# Choosing a polarizer angle from crossing error curves

**Question:** I have a plot of the error in $\Psi$ for three polarizer angles. Each curve is lowest somewhere. How do I get from this to a setting for my ellipsometer?

**Reply:**

Start from your sample, not from the curves. Find its $\tan\Psi$ on the horizontal axis, go straight up, and take the first curve you meet.

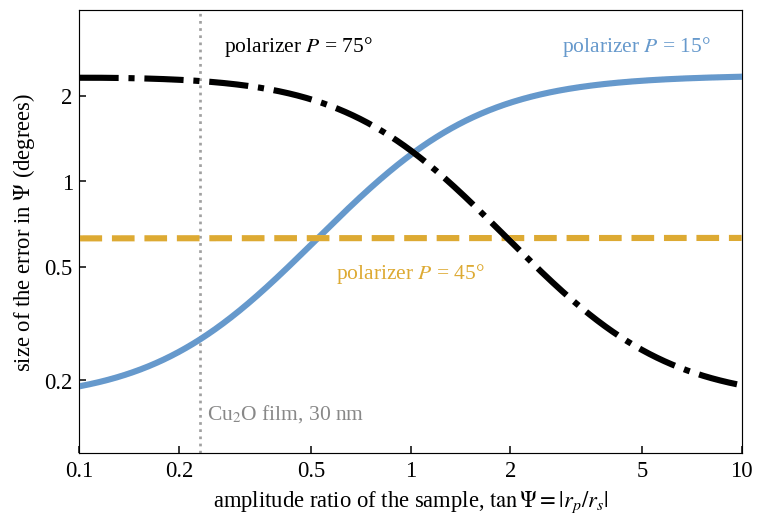

Here $\tan\Psi=|r_p/r_s|$ compares how strongly the sample reflects the p and s fields, and $P$ is the polarizer angle measured from p. The curves are computed for light that leaves through a slightly stressed window, with 2° of retardance and its fast axis 20° from p. The full polarization state is analysed behind that window.

Now mark two points: where yellow meets blue, and where yellow meets black. They divide the axis into three ranges.

| Your sample | Use |
|---|---|
| left of the blue–yellow crossing | $P=15^\circ$ |
| between the two yellow crossings | $P=45^\circ$ |
| right of the yellow–black crossing | $P=75^\circ$ |

Ignore the crossing of blue and black for this choice. Those two settings tie there, but yellow lies below both, at half their error.

**Try it on the dotted line**, a 30 nm Cu₂O film on a transparent substrate. Read yellow and blue there and divide: going from 45° to 15° cuts the error by a little more than a factor of two. Black is the worst choice for this film.

**Why does the order change?** The window leaks a small, fixed fraction of the p field into s, and of s into p. A leak does most harm when it comes from a strong field and lands on a weak one. Just before the window, the two field amplitudes are in the ratio

$$
\frac{|E_p|}{|E_s|}=\frac{\tan\Psi}{\tan P}.
$$

For the film, $\tan\Psi=0.23$. With $P=75^\circ$ the ratio is $0.23/3.73\approx0.06$, so the s field is about 16 times stronger. The window leaks only about 1% of it, but that is nearly a fifth of the p field it lands on. With $P=15^\circ$ the ratio is $0.23/0.268\approx0.86$, which is nearly balanced, so each leak stays near 1% of the field it joins.

That gives you a rule for angles that aren't drawn: for a given sample, this error is smallest at $P=\Psi$. For the film, that means $P\approx13^\circ$, so the blue setting is already close to the best one.

**Where should you switch?** For a weak retarder, the error is proportional to

$$
\tan P\,\cos^2\Psi+\cot P\,\sin^2\Psi .
$$

At $P=45^\circ$ this equals 1 for every sample, which is why yellow is flat. Set the expression equal to 1 for another angle $P$ and you find the crossing with yellow:

$$
\tan\Psi=\sqrt{\tan P}.
$$

For $P=75^\circ$ this is $\sqrt{3.73}\approx1.93$. Check it against the crossing you marked on the right, then do the same for 15°.

The window's retardance and axis angle have dropped out, and so has $\Delta$, the phase difference between $r_p$ and $r_s$. They set the height of all three curves together. So you can choose the angle without knowing the stress in your window well, though you can't predict the size of the error that way. The exception is $\Delta$ near 0° or 180°: there the leading error vanishes, and smaller terms decide the order. The figure holds $\Delta$ at −101° throughout, so don't read it as the history of a growing film.

**Which one would I pick?**

- **Known sample, small $\tan\Psi$:** 15°, if you have light to spare. For the Cu₂O film, the reflected intensity is about 4.5 times lower than at 45°, so a noisy detector could cost you some of the gain.
- **Known sample, large $\tan\Psi$:** 75°, for the same reason with p and s exchanged.
- **Unknown sample, or one that wanders across the axis:** 45°. Compare the highest point of each curve: yellow gives up the best results at both ends, but it also avoids the errors above 2°.

If you can take two readings while the sample holds still, average the $\Psi$ values from $P=+45^\circ$ and $P=-45^\circ$. The leading window error changes sign between them and cancels.